# Underscreened Kondo effect: response of a triplet dot

A model quantum dot in a semiconducting carbon nanotube holds two electrons in a triplet, $S=1$. It couples equally to two leads through a single channel, represented by a half-filled, particle–hole-symmetric chain with hopping $t$. The exchange $J\,\mathbf S\cdot\mathbf s_0$ with the electron spin on end site 0 is antiferromagnetic and is taken to flow to strong coupling on cooling.

## Result

For $S>1/2$, put $S'=S-1/2$, $X=S'(S'+1)$ and $L=\ln(T_K/T)$, with $T_K$ defined below. To leading order in $1/L\ll1$, the dot's entropy, heat capacity and linear conductance obey

$$\frac{\Sigma}{k_B}=\ln 2S+\frac{\pi^2X}{3L^3},\qquad \frac{C}{k_B}=\frac{\pi^2X}{L^4},\qquad r\equiv1-\frac{G}{G_0}=\frac{\pi^2X}{4L^2},$$

where $G_0=2e^2/h$. Both $C/T$ and $|dG/dT|$ diverge as $T\to0$: the Fermi liquid is singular. A Zeeman splitting $k_BT_B$ with $T\ll T_B\ll T_K$ replaces, in $r$, $X$ by $S'^2$ and $L$ by $\ln(T_K/T_B)$.

## Question

Start from zero field, $T=$ 0.01 K and an assumed $T_K=$ 10 K. How do $G$ and the zero-field $C$ respond to each change below?

**Reasoning.** Initially $L=3\ln10$: three decades.

1. **Cooling tenfold** makes four decades. $G$ rises; $r$ is multiplied by $(3/4)^2$ and $C$ by $(3/4)^4$.
2. **Lowering $T_K$ tenfold** leaves two decades. $G$ falls; $r$ is multiplied by $(3/2)^2$ and $C$ by $(3/2)^4$.
3. **Raising $S$ to $3/2$**, keeping one channel and $T_K$, increases $X$ from $3/4$ to $2$. $G$ falls; $r$ and $C$ grow by $8/3$.
4. **Applying a field with $T_B/T=10$** leaves two decades but divides the prefactor by three. $G$ rises; $r$ is multiplied by $3/4$.

The zero-field conductance creeps toward $G_0$ only logarithmically on cooling, and a lower $T_K$ or a larger spin keeps it further below. The curves show the leading-order $G/G_0$ for $S=1$ and $S=3/2$ with $T_K=$ 10 K, and for $S=1$ with $T_K=$ 1.0 K. The horizontal line is the value at which a field with $T_B=$ 0.10 K holds the original dot for $T\ll T_B$: above the zero-field curve at the starting temperature, but overtaken by it on further cooling.

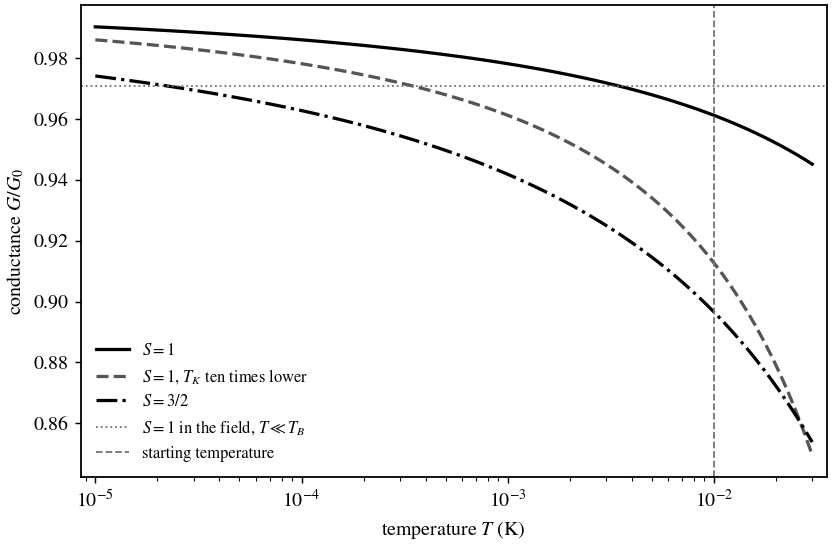

**Calculation.**

| Change | Logarithm | $r$ | Change in $G/G_0$ | $C/k_B$ |
|---|---|---|---|---|
| None | 6.91 | 0.0388 | 0 | 0.00325 |
| 1 | 9.21 | 0.0218 | +0.0170 | 0.00103 |
| 2 | 4.61 | 0.0873 | −0.0485 | 0.0165 |
| 3 | 6.91 | 0.103 | −0.0646 | 0.00867 |
| 4 | 4.61 | 0.0291 | +0.00970 | – |

## Proof

**Residual exchange.** For $J\gg t$, site 0 binds one electron, forming spin $S'$ at energy $\Delta=J(S+1)/2$ below the empty or doubly occupied site. Squaring $\mathbf S=\mathbf S'-\mathbf s_0$ gives $\mathbf s_0\cdot\mathbf S'=-S'/2$, so the projection theorem yields

$$\mathbf s_0\to-\frac{\mathbf S'}{2S+1}.$$

Second-order hopping to site 1 gives $(t^2/\Delta)(4\,\mathbf s_0\cdot\mathbf s_1-1)$. The residual exchange $J'\,\mathbf S'\cdot\mathbf s_1$ is therefore ferromagnetic:

$$J'=-\frac{4t^2}{(2S+1)\Delta}<0.$$

**Flow.** Let $g=\rho J'$, with $\rho$ the density of states per spin at site 1. Anderson's scaling equation for the cutoff $D$, $dg/d\ln D=-g^2$, gives $1/g=\ln(D/k_BT_K)$, which defines $T_K$. At $D=k_BT$, $g=-1/L$.

**Entropy.** The electron propagator at imaginary-time separation $\tau$ is $\pi\rho k_BT/\sin u$, with $u=\pi k_BT\tau$. Cutting off separations at $\epsilon\propto T/D$, Wick's theorem gives the dot's partition function to third order:

$$\ln Z=\ln2S+\frac{\pi}{2}Xg^2\cot\epsilon+\frac{\pi}{6}Xg^3I,$$

$$I=\iint\frac{du\,dv}{\sin u\,\sin v\,\sin(u+v)}=6\cot\epsilon\,\ln(2\cos\epsilon)-2\pi+6\epsilon,$$

over $u,\,v,\,\pi-u-v>\epsilon$. Terms in $1/\epsilon\propto1/T$ shift the energy. As $\epsilon\to0$ the remainder is $\ln2S-\pi^2Xg^3/3$. Inserting $g=-1/L$ gives $\Sigma/k_B$ to leading order, and $C=T\,d\Sigma/dT$.

**Conductance.** For equal couplings the Meir–Wingreen formula reads $G/G_0=(1-\mathrm{Re}\langle U\rangle)/2$, with $U$ the channel's scattering matrix. Blocking site 0 shifts the phase by $\pi/2$. For an electron of spin $\mathbf s$, the Born amplitude and unitarity then give $\mathrm{Re}\langle U\rangle=-1+2\pi^2g^2\langle(\mathbf S'\cdot\mathbf s)^2\rangle$. The spin average is $X/4$, so $r=\pi^2g^2X/4$. The field stops the flow at $D=k_BT_B$ and freezes spin flips, reducing the average to $S'^2/4$.